**Strobe time and bit-line capacitance**

Dear colleague,

Your plan to halve the bit-line capacitance brings the best strobe time forward, but it leaves the largest voltage difference between the two cell states unchanged. Since the opposite expectation is tempting, I first write out the argument that leads to it.

The model is this. A line of capacitance $C$ is precharged to $V_0$, disconnected from its supply at $t=0$, and discharged to ground through the cell alone. The cell is an ohmic resistor, $R_P$ in the parallel state and $R_{AP}=rR_P$ in the antiparallel state, with $r>1$. Both states see the same $C$, and there is no leakage. The line voltages are $V_P$ and $V_{AP}$, and the signal is $D=V_{AP}-V_P$.

Your array at 77 K has $r$ = 3.2 and $C$ = 100 fF, and the shortened line would have 50 fF. I assume $V_0$ = 100 mV and $R_P$ = 5000 Ω, so the voltages and times below belong to this model. Temperature enters only through the two resistances.

## The attempt (wrong)

**This argument contains an error, and its answer is wrong.**

1. The discharge laws are $C\,\dot V_P=-V_P/R_P$ and $C\,\dot V_{AP}=-V_{AP}/(rR_P)$. Subtracting them gives
$$C\,\dot D=\frac{V_P}{R_P}-\frac{V_{AP}}{rR_P}.$$
2. Integrating from $0$ to the time $t_*$ of the largest difference gives $D_{\max}=Q_*/C$, where
$$Q_*=\int_0^{t_*}\left(\frac{V_P}{R_P}-\frac{V_{AP}}{rR_P}\right)dt.$$
3. The charge $Q_*$ is set by the precharge voltage and the two resistances, so it stays the same when $C$ changes.
4. Hence $D_{\max}\propto 1/C$. A numerical search for the peak on the 100 fF line gives 40.5 mV, so the 50 fF line should give 81.0 mV.

## The symptom

Apply the same rule to a line of 25 fF. It predicts a difference of 162 mV on a line precharged to 100 mV. Yet both voltages decay from $V_0$ towards zero without changing sign, so their difference cannot exceed $V_0$. The rule $D_{\max}\propto1/C$ must therefore be false.

## The faulty line

Line 3 is at fault. Line 2 is correct, but $Q_*$ depends on $C$ in two ways: through the upper limit $t_*$ and through the voltages in the integrand. A smaller line loses its voltage sooner, so the current difference has less time to separate the charges.

## The mended derivation

Measure time in units of $R_PC$, with $x=t/(R_PC)$. The discharge laws give $V_P=V_0e^{-x}$ and $V_{AP}=V_0e^{-x/r}$, so
$$D=V_0\left(e^{-x/r}-e^{-x}\right),\qquad \frac{dD}{dx}=V_0\left(e^{-x}-\frac{1}{r}e^{-x/r}\right).$$

The derivative is positive when $e^{x(1-1/r)}<r$ and negative when $e^{x(1-1/r)}>r$. The left side grows steadily with $x$, so there is a single maximum, at
$$x_*=\frac{r\ln r}{r-1},\qquad t_*=R_PC\,\frac{r\ln r}{r-1}.$$

At that point $e^{-x_*/r}=r^{-1/(r-1)}$ and $e^{-x_*}=\frac1r\,r^{-1/(r-1)}$. Therefore
$$D_{\max}=V_0\left(1-\frac1r\right)r^{-1/(r-1)}.$$

The capacitance has dropped out of the height and remains in the time. The charge in line 2 is $Q_*=CD_{\max}$, which is proportional to $C$ and cancels the $1/C$.

The initial slope shows the same compensation. It is $\dot D(0)=V_0(1-1/r)/(R_PC)$, so halving $C$ doubles the slope and halves the time to the peak.

## The size of the error

| Line | Best strobe time | $Q_*$ | Wrong $D_{\max}$ | Correct $D_{\max}$ |
|---|---|---|---|---|
| 100 fF | 0.846 ns | 4.05 fC | (starting value) | 40.5 mV |
| 50 fF | 0.423 ns | 2.03 fC | 81.0 mV | 40.5 mV |

For the shortened line the attempt is too high by 40.5 mV, a factor of two. That factor is the ratio of the capacitances and does not depend on my assumed $V_0$ and $R_P$.

The strobe has to move with the line. If you halve $C$ but keep the old $t_*$, both exponents double, and each exponential is squared:
$$D=V_0\,r^{-2/(r-1)}\left(1-\frac1{r^2}\right)=D_{\max}\left(1+\frac1r\right)r^{-1/(r-1)}.$$
With your $r$ this is 31.3 mV, less than the 40.5 mV available at the new best time. Left at its old strobe time, the smaller line would give you a smaller signal.

Halving $C$ but keeping the old $t_*$ means reading the shortened line after its peak, as the plot of $D$ against time shows for the 100 fF and 50 fF lines, with $r$ = 3.2, $V_0$ = 100 mV and $R_P$ = 5000 Ω held fixed. The two curves reach the same height, the shortened line in half the time. At the old $t_*$ the curve of the shortened line has already fallen to 31.3 mV, while that of the original line is at its maximum.

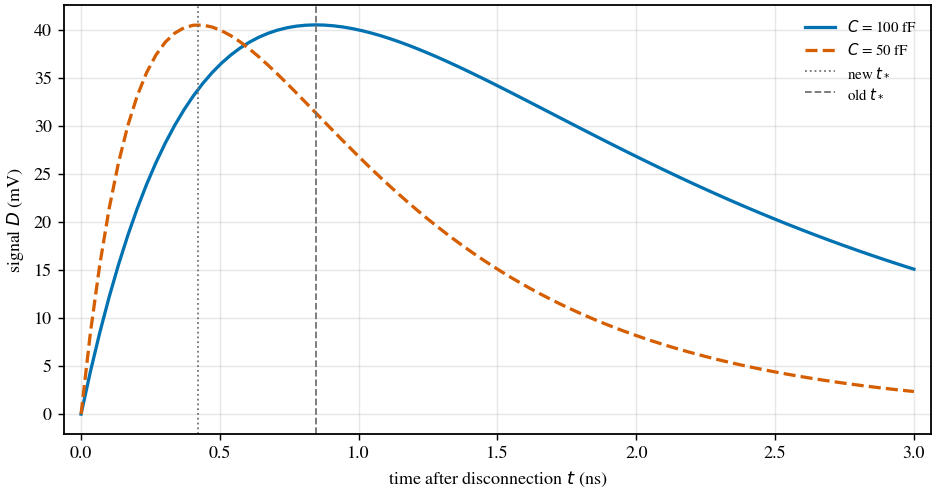

